# Counting chiral pairs and achiral isomers

## Statement

**Premises.** A rigid skeleton has finitely many substitution sites, which are permuted by its finite point group $G$. The skeleton is achiral: $G$ contains improper operations, and its proper rotations form a subgroup $R$ of index 2. Each site carries one achiral ligand, treated as a label that has no orientation and is unchanged by reflection.

An *arrangement* $f$ assigns a ligand $f(i)$ to each site $i$, and $g\in G$ acts by $(gf)(i)=f(g^{-1}i)$. Let $X$ be a finite set of arrangements that $G$ maps into itself, such as all those made from $k$ kinds of ligand, or all those of one composition. Two arrangements are the same *isomer* when an element of $R$ carries one into the other. Twisting of the skeleton and exchange of ligands are excluded. An isomer is *achiral* if it is its own mirror image.

**Result.** Let $N_R$ and $N_G$ be the numbers of orbits of $R$ and $G$ on $X$, and let $\operatorname{Fix}g$ be the set of arrangements in $X$ left unchanged by $g$. The number $P$ of enantiomeric pairs and the number $A$ of achiral isomers are

$$P=N_R-N_G,\qquad A=2N_G-N_R=\frac{1}{|R|}\sum_{g\in G\setminus R}|\operatorname{Fix}g|. \tag{1}$$

**Allenes.** For the four sites of the $D_{2d}$ allene skeleton, with $k$ kinds of ligand in unrestricted supply,

$$P=\frac{k(k-1)(k^2-k+2)}{8},\qquad A=\frac{k(k^2+1)}{2}. \tag{2}$$

## Proof of the general result

Choose an improper operation $s\in G$. Any reflection of space differs from $s$ by a proper motion, and the ligands are unchanged by reflection. The mirror image of $f$, placed back on the skeleton, is therefore $sf$, up to a rotation in $R$.

The improper operations form the single coset $Rs$, so the $G$-orbit of $f$ is

$$Gf=Rf\cup Rsf .$$

The two $R$-orbits on the right either coincide or are disjoint. In the first case $Gf$ is one achiral isomer, and in the second it is one enantiomeric pair. Hence

$$N_R=A+2P,\qquad N_G=A+P,$$

which gives $P=N_R-N_G$ and $A=2N_G-N_R$.

By the Cauchy–Frobenius (Burnside) lemma, the number of orbits of a finite group on a finite set is the mean number of fixed points of its elements. With $|G|=2|R|$,

$$N_R=\frac{1}{|R|}\sum_{g\in R}|\operatorname{Fix}g|,\qquad 2N_G=\frac{1}{|R|}\sum_{g\in G}|\operatorname{Fix}g|. \tag{3}$$

Subtraction removes the proper rotations and leaves the sum in (1). ∎

The orbits $Rf$ and $Rsf$ coincide when $sf=rf$ for some $r\in R$, that is, when the improper operation $r^{-1}s$ fixes $f$. An isomer is thus achiral if and only if an improper operation fixes one of its arrangements.

## The four-site model

The model skeleton has its C=C=C axis along $z$ and its central atom at the origin. For arbitrary positive lengths $u$ and $v$, sites 1 and 2 lie at $(\pm u,0,v)$ and sites 3 and 4 at $(0,\pm u,-v)$, with the upper sign for the first site of each pair. The pairs $\{1,2\}$ and $\{3,4\}$ are called the *ends*.

A symmetry operation preserves the axis, so it keeps or exchanges the ends. Eight permutations of the sites do this. Each is realised by one operation in the table, where $(1\;3\;2\;4)$ means $1\to3\to2\to4\to1$.

An arrangement is fixed by $g$ when the ligand is the same throughout each cycle of $g$. A permutation with $c$ cycles, counting those of length one, therefore fixes $k^c$ arrangements.

| Operation | Image of $(x,y,z)$ | Permutation | Type | Fixed arrangements |
|---|---|---|---|---|
| $E$ | $(x,y,z)$ | $(1)(2)(3)(4)$ | proper | $k^4$ |
| $C_2$ | $(-x,-y,z)$ | $(1\;2)(3\;4)$ | proper | $k^2$ |
| $C_2'$ | $(y,x,-z)$ | $(1\;3)(2\;4)$ | proper | $k^2$ |
| $C_2'$ | $(-y,-x,-z)$ | $(1\;4)(2\;3)$ | proper | $k^2$ |
| $\sigma_d$ | $(-x,y,z)$ | $(1\;2)(3)(4)$ | improper | $k^3$ |
| $\sigma_d$ | $(x,-y,z)$ | $(1)(2)(3\;4)$ | improper | $k^3$ |
| $S_4$ | $(-y,x,-z)$ | $(1\;3\;2\;4)$ | improper | $k$ |
| $S_4^3$ | $(y,-x,-z)$ | $(1\;4\;2\;3)$ | improper | $k$ |

The first four rows form $R=D_2$. Equation (3) gives

$$N_R=\frac{k^4+3k^2}{4},\qquad N_G=\frac{k^4+2k^3+3k^2+2k}{8}.$$

Then (1) gives $P=(k^4-2k^3+3k^2-2k)/8$ and $A=(2k^3+2k)/4$, which factorise to (2).

| $k$ | $N_R$ | $N_G$ | $A$ | $P$ |
|---|---|---|---|---|
| 1 | 1 | 1 | 1 | 0 |
| 2 | 7 | 6 | 5 | 1 |
| 3 | 27 | 21 | 15 | 6 |
| 4 | 76 | 55 | 34 | 21 |

## The smallest case: two kinds of ligand

One kind of ligand gives no pair, so $k=2$ is the smallest case on this skeleton with both chiral and achiral isomers. Write an arrangement as $f(1)f(2)/f(3)f(4)$, with ligands a and b. Applying the four rotations sorts the 16 arrangements into the following orbits.

| Isomer | Arrangements | Orbit size | Improper operations fixing each arrangement | Point group |
|---|---|---|---|---|
| I | aa/aa | 1 | 4 | $D_{2d}$ |
| II | bb/bb | 1 | 4 | $D_{2d}$ |
| III | ab/aa, ba/aa, aa/ab, aa/ba | 4 | 1 | $C_s$ |
| IV | ab/bb, ba/bb, bb/ab, bb/ba | 4 | 1 | $C_s$ |
| V | aa/bb, bb/aa | 2 | 2 | $C_{2v}$ |
| VI | ab/ab, ba/ba | 2 | 0 | $C_2$ |
| VII | ab/ba, ba/ab | 2 | 0 | $C_2$ |

Isomers I to V are achiral. The reflection that exchanges sites 3 and 4 turns VI into VII, so these form one enantiomeric pair. With a = H and b = Cl, isomer V is the model's 1,1-dichloroallene, and VI and VII are its two 1,3-dichloroallenes.

For comparison with (1), the fixed arrangements add up to 28 over the proper operations and to 20 over the improper ones. Thus $N_R$ = 7 and $N_G$ = 6, so $P$ = 1 and $A$ = 5, as the list shows.

The list also accounts for the divisor $|R|$ in (1). In each achiral row, the orbit size times the number of improper operations fixing an arrangement is $4=|R|$. In each chiral row this product is zero.

## Direct count for any number of kinds

Equation (2) can be obtained without the lemma. Since $G$ contains the exchange within each end and the exchange of the ends, a $G$-orbit is an unordered pair of ends, each bearing an unordered pair of ligands. There are $k$ *like* ends, of type aa, and $m=k(k-1)/2$ *unlike* ends, of type ab.

An arrangement with a like end is fixed by the reflection that exchanges the two sites of that end, so it is achiral. To treat the other arrangements, give each kind of ligand a different real number, let $\lambda_i$ be the number at site $i$, and form

$$\chi=(\lambda_1-\lambda_2)(\lambda_3-\lambda_4).$$

The four proper permutations leave $\chi$ unchanged, and the four improper ones reverse its sign. If both ends are unlike, then $\chi\neq0$ and no improper operation can fix the arrangement. A model allene is therefore chiral if and only if both ends are unlike, and the sign of $\chi$ distinguishes its two enantiomers.

An enantiomeric pair is a choice of two unlike ends, with repetition allowed. An achiral isomer has either two like ends or one end of each type. Hence

$$P=\frac{m(m+1)}{2},\qquad A=\frac{k(k+1)}{2}+km .$$

Substituting $m=k(k-1)/2$ reproduces both formulas in (2).

Achiral isomers outnumber enantiomeric pairs up to $k=5$, but the pairs overtake them at $k=6$, where $P$ = 120 and $A$ = 111. The plot shows both counts on a logarithmic scale for ligands in unrestricted supply, with points at whole values of $k$ and the polynomials (2) joining them. For large $k$ most ends are unlike, and $P$ grows as $k^4/8$ while $A$ grows only as $k^3/2$.

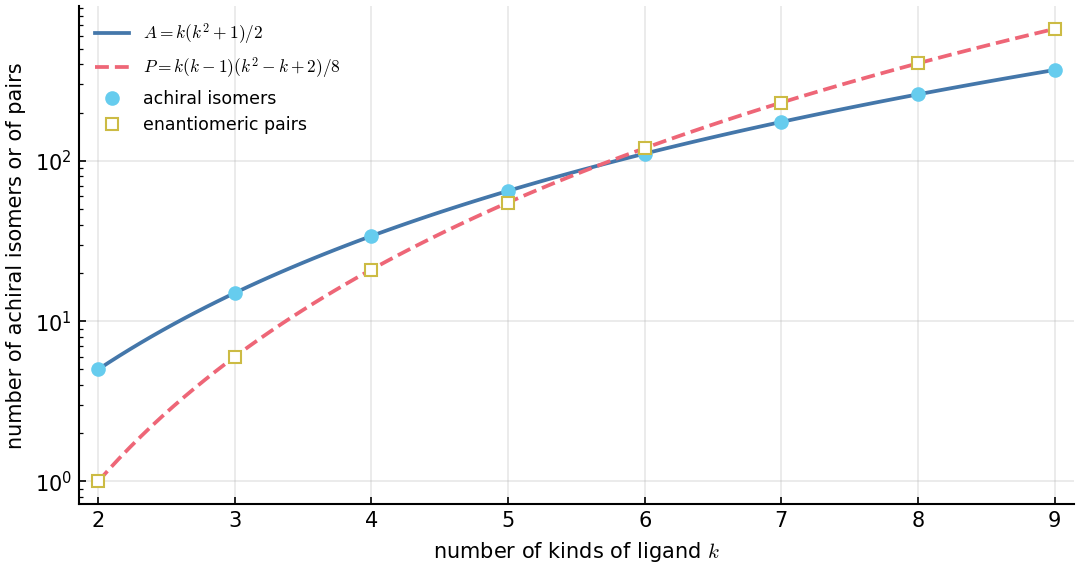

## Fixed composition

The arrangements of one composition form a set that $G$ maps into itself, so (1) holds for each composition separately. Give ligand kind $\alpha$ a variable $x_\alpha$ and put $p_j=\sum_\alpha x_\alpha^{\,j}$. In the count of fixed arrangements, a cycle of length $j$ now contributes the factor $p_j$ in place of $k$. The generating polynomials for $N_R$, $N_G$ and $A$ are

$$Z_R=\frac{p_1^4+3p_2^2}{4},\qquad Z_G=\frac{p_1^4+2p_1^2p_2+3p_2^2+2p_4}{8},\qquad Z_A=\frac{p_1^2p_2+p_4}{2},$$

and that for $P$ is $Z_R-Z_G$. The coefficient of $\prod_\alpha x_\alpha^{n_\alpha}$ is the count for the composition with $n_\alpha$ ligands of kind $\alpha$.

| Composition | $N_R$ | $N_G$ | $A$ | $P$ | Ends of the chiral pairs |
|---|---|---|---|---|---|
| $\mathrm{a_4}$ | 1 | 1 | 1 | 0 | none |
| $\mathrm{a_3b}$ | 1 | 1 | 1 | 0 | none |
| $\mathrm{a_2b_2}$ | 3 | 2 | 1 | 1 | ab/ab |
| $\mathrm{a_2bc}$ | 3 | 2 | 1 | 1 | ab/ac |
| $\mathrm{abcd}$ | 6 | 3 | 0 | 3 | ab/cd, ac/bd, ad/bc |

With four different ligands no improper operation fixes any arrangement, so the sum in (1) vanishes and every isomer is chiral. The three pairs correspond to the three ways of dividing four different ligands between two ends.